# Reading a step size from three spreads

## The data

A single isolated band lives on a one-dimensional ring of 10 mesh points $k_j$, $j=0,\dots,N-1$. The lattice constant of this model system is an assumed $a$ = 0.5 nm, so the mesh spacing is $b=2\pi/(Na)$ = 1.257 nm⁻¹.

Someone took the gauge of least spread and multiplied the Bloch state at $k_j$ by $e^{iA(-1)^j}$, with $A>0$. Steepest descent with a fixed step parameter $\alpha>0$ was then started. The log below was made for this exercise and is rounded as data are.

| Steps done | Spread $\Omega$ (nm²) |
|---|---|
| 0 | 0.2280 |
| 1 | 0.1429 |
| 2 | 0.1292 |

One more entry survives: in the first step, the phase of each link between neighbouring points, measured from the mean link phase, changed sign.

Sought are $\alpha$, the phase amplitude $A$, the least spread $\Omega_{\min}$ and the mean squared overlap of neighbouring states. We first need the law that turns $\alpha$ into a sequence of spreads.

## The gradient

Let $M_{mn}(k,b)=\langle u_{mk}|u_{n,k+b}\rangle$, with weights obeying $\sum_b w_b b_ib_j=\delta_{ij}$. The premise is the finite-difference spread of Marzari and Vanderbilt,

$$\Omega=\frac1N\sum_{k,b}w_b\sum_n\left[1-|M_{nn}|^2+q_n^2\right],\qquad q_n=\operatorname{Im}\ln M_{nn}+b\cdot r_n,$$

$$r_n=-\frac1N\sum_{k,b}w_b\,b\,\operatorname{Im}\ln M_{nn}.$$

We assume $M_{nn}\neq0$ and follow each logarithm continuously, so that no phase jumps by $2\pi$.

Rotate the states by $U=\exp(dW)$ with $dW$ anti-Hermitian: $|u_n\rangle\to\sum_m|u_m\rangle U_{mn}$. To first order,

$$dM=-dW(k)\,M+M\,dW(k+b).$$

**Pause and predict.** Each link appears twice in the sum, once from either end. What does this do to the contribution of $dW(k)$?

It doubles it. Since $M(k+b,-b)=M(k,b)^\dagger$, both appearances have equal $|M_{nn}|^2$ and equal $q_n^2$. We may therefore keep the term $-dW(k)M$ alone and multiply by 2. The change of $r_n$ drops out, because $\sum_{k,b}w_b\,b\,q_n=0$ by the definition of $r_n$. With

$$R_{mn}=M_{mn}M_{nn}^*,\qquad T_{mn}=\frac{M_{mn}}{M_{nn}}q_n$$

this gives

$$d\Omega=\frac1N\sum_{k,b}4w_b\left(\operatorname{Re}\operatorname{tr}[dW\,R]-\operatorname{Im}\operatorname{tr}[dW\,T]\right).$$

For anti-Hermitian $dW$, the real part of $\operatorname{tr}[dW\,B]$ is $\operatorname{tr}[dW\,\mathcal A[B]]$ and its imaginary part is $\operatorname{tr}[dW\,\mathcal S[B]]$, where $\mathcal A[B]=(B-B^\dagger)/2$ and $\mathcal S[B]=(B+B^\dagger)/2i$. Hence

$$d\Omega=\frac1N\sum_k\operatorname{tr}[dW(k)\,G(k)],\qquad G(k)=4\sum_bw_b\left(\mathcal A[R]-\mathcal S[T]\right).$$

The factor $1/N$ is kept outside $G$ by convention. The step is

$$dW=\frac{\alpha\,G}{4\sum_bw_b}.$$

Because $G$ is anti-Hermitian, $\operatorname{tr}G^2\le0$, so for $\alpha>0$ the first-order change of $\Omega$ is never positive.

## One band: the link phases diffuse

**Pause and predict.** With one band, which of the two terms of $G$ survives?

$R=|M|^2$ is real, so $\mathcal A[R]=0$. And $T=q$ is real, so $\mathcal S[T]=-iq$. Thus $G=4i\sum_bw_bq$: the step changes phases alone.

In one dimension there are two neighbours, at $\pm b$, each with $w_b=1/(2b^2)$. Let $q_j$ be the value of $q$ on the link from $k_j$ to $k_{j+1}$; it equals the link phase minus the mean link phase. Seen from $k_{j+1}$, the same link has $-q_j$. Writing $dW=i\varphi_j$,

$$\varphi_j=\frac{\alpha}{2}(q_j-q_{j-1}).$$

The new phases change the link to $q_j'=q_j+\varphi_{j+1}-\varphi_j$, so

$$q_j'=q_j+\frac{\alpha}{2}\left(q_{j+1}-2q_j+q_{j-1}\right).$$

This is a discrete diffusion equation. A Fourier mode $q_j\propto e^{i\kappa j}$, with $\kappa=2\pi m/N$, is multiplied in each step by

$$\lambda(\kappa)=1-\alpha(1-\cos\kappa).$$

**Pause and predict.** Which mode sets the largest stable step?

The mode $m=0$ is absent, because the $q_j$ sum to zero. For every other mode $\lambda<1$ when $\alpha>0$. The condition $\lambda>-1$ reads $\alpha(1-\cos\kappa)<2$, and it is strictest where $\cos\kappa=-1$. An even ring contains that mode: it is bipartite, and the phases alternate from link to link. All deviations therefore decay precisely when

$$0<\alpha<1.$$

At $\alpha=1$ the alternating mode merely changes sign at each step and never decays.

## Inverting the log

The initial phases $A(-1)^j$ give $q_j=-2A(-1)^j$, which is the alternating mode, with $\lambda=1-2\alpha$. Let $\Omega_n$ be the spread after $n$ steps. Inserting $w_b$ into $\Omega$ gives

$$\Omega_n=\Omega_{\min}+D\,s^n,\qquad D=\frac{4A^2}{b^2},\qquad s=\lambda^2=(1-2\alpha)^2.$$

**Pause and predict.** How can $s$ be found without knowing $\Omega_{\min}$?

Take differences. With $x=\Omega_0-\Omega_1$ and $y=\Omega_1-\Omega_2$,

$$s=\frac yx,\qquad D=\frac{x^2}{x-y},\qquad \Omega_{\min}=\Omega_0-D.$$

The log gives $x$ = 0.0851 nm² and $y$ = 0.0137 nm², hence $s$ = 0.1610.

The spreads contain $\lambda$ only through its square, so two step parameters fit them equally well:

$$\alpha_\pm=\frac{1\pm\sqrt s}{2},$$

that is, 0.2994 and 0.7006. Both are stable.

**Pause and predict.** Which one does the surviving log entry select?

The link phases changed sign, so $\lambda<0$ and $\alpha>1/2$. The upper root holds: $\alpha$ = 0.7006 and $\lambda$ = −0.4012.

The other parameters follow. From $D$ = 0.1014 nm² we get $A=b\sqrt D/2$ = 0.2001 rad and $\Omega_{\min}$ = 0.1266 nm². At the minimum all $q_j$ vanish, which leaves $\Omega_{\min}=(1-p)/b^2$, where $p$ is the mean of $|M|^2$ over the links. So $p=1-b^2\Omega_{\min}$ = 0.8001.

## How rounding carries through

Let rounding be the sole source of error. Each spread is then off by at most half a unit in its last digit, $h$ = 0.00005 nm². Differentiating $s=y/x$ gives

$$ds=\frac{-s\,d\Omega_0+(1+s)\,d\Omega_1-d\Omega_2}{x}.$$

**Pause and predict.** Which pattern of signs in the three errors shifts $s$ the most?

The middle spread too high and the outer two too low, or the reverse. The three contributions then add to $|ds|\le2h(1+s)/x$. Since $d\alpha=ds/(4\sqrt s)$ on the upper root, to first order

$$|\delta\alpha|\le\frac{h(1+s)}{2x\sqrt s}.$$

This is 8.5 × 10⁻⁴. The bound can also be checked without linearising. Since $s$ rises with $\Omega_1$ and falls with $\Omega_0$ and $\Omega_2$, the extreme values of $\alpha$ belong to the two sign patterns just named. They are 0.69977 and 0.70147.

For fixed $x$ and $h$ the first-order bound grows without limit as $s\to0$, that is, as $\alpha\to1/2$. There the square root turns a small error in $s$ into a large one in $\alpha$.

For the least spread, differentiation gives

$$d\Omega_{\min}=\frac{s^2\,d\Omega_0-2s\,d\Omega_1+d\Omega_2}{(1-s)^2},\qquad|\delta\Omega_{\min}|\le h\left(\frac{1+s}{1-s}\right)^2.$$

This bound is 1.91 times $h$. The last spread has the largest coefficient, since $s<1/2$ here.

For the excess spread,

$$dD=\frac{(1-2s)\,d\Omega_0+2s\,d\Omega_1-d\Omega_2}{(1-s)^2}.$$

With $s<1/2$ the magnitudes of the coefficients add to $2/(1-s)^2$. Because $A\propto\sqrt D$ and $p=1-b^2\Omega_{\min}$,

$$|\delta A|\le\frac{A\,h}{D(1-s)^2},\qquad|\delta p|\le b^2|\delta\Omega_{\min}|.$$

The lattice constant is taken as free of error. The inferred parameters with their first-order bounds are:

- step parameter: $\alpha$ = 0.70062 ± 0.00085
- phase amplitude: $A$ = 0.20011 ± 0.00014 rad
- least spread: $\Omega_{\min}$ = 0.12657 ± 0.00010 nm²
- mean squared overlap: $p$ = 0.80013 ± 0.00015

## Using the answer

**Pause and predict.** Could the run have been made with twice the step?

No. Doubling $\alpha$ takes it beyond 1. The alternating mode would then have $\lambda=1-4\alpha$ = −1.80, and its excess spread would grow by a factor 3.25 in each step. The step may be enlarged by any factor below $1/\alpha$ = 1.427. With rounding included, every factor below 1.425 is safe.

The sign entry matters for this decision. Had we chosen the lower root, tripling the step would have seemed stable, since $3\alpha_-<1$. With the true root, $3\alpha_+>1$ and the phases diverge.

**Pause and predict.** Suppose the initial error had been the smoothest mode, $m=1$, with the same $\alpha$. Would its excess spread fall faster or more slowly?

More slowly. Its factor per step is $[1-\alpha(1-\cos(\pi/5))]^2$ = 0.750, against $s$ = 0.161 for the alternating mode. The alternating mode limits the step size, while at this $\alpha$ the smooth mode takes longer to remove.

$\alpha$ is varied here on the ring of 10 mesh points, and the curves give the factor $\lambda^2$ by which each mode's excess spread changes per step. The alternating mode has the same factor at $\alpha_-$ and $\alpha_+$, and it stops decaying at $\alpha=1$. The curves cross at $\alpha$ = 0.913; between there and $\alpha=1$ the alternating mode is the slower one to decay.

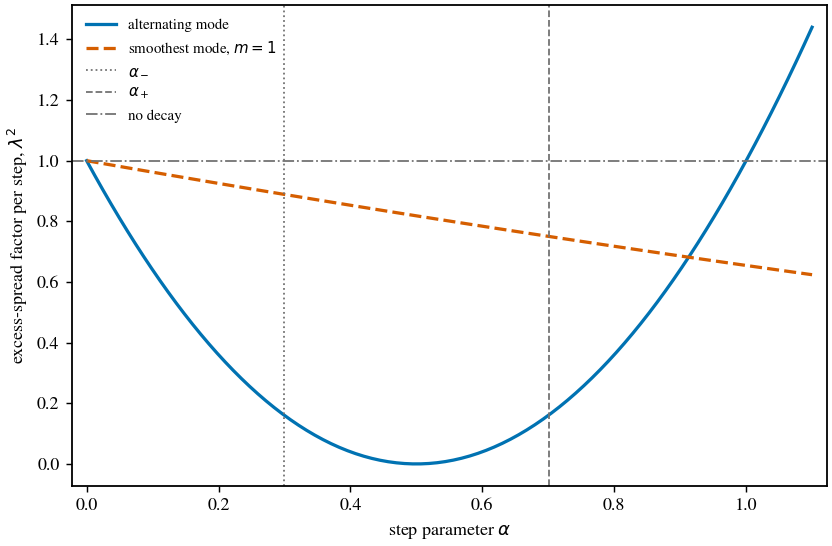

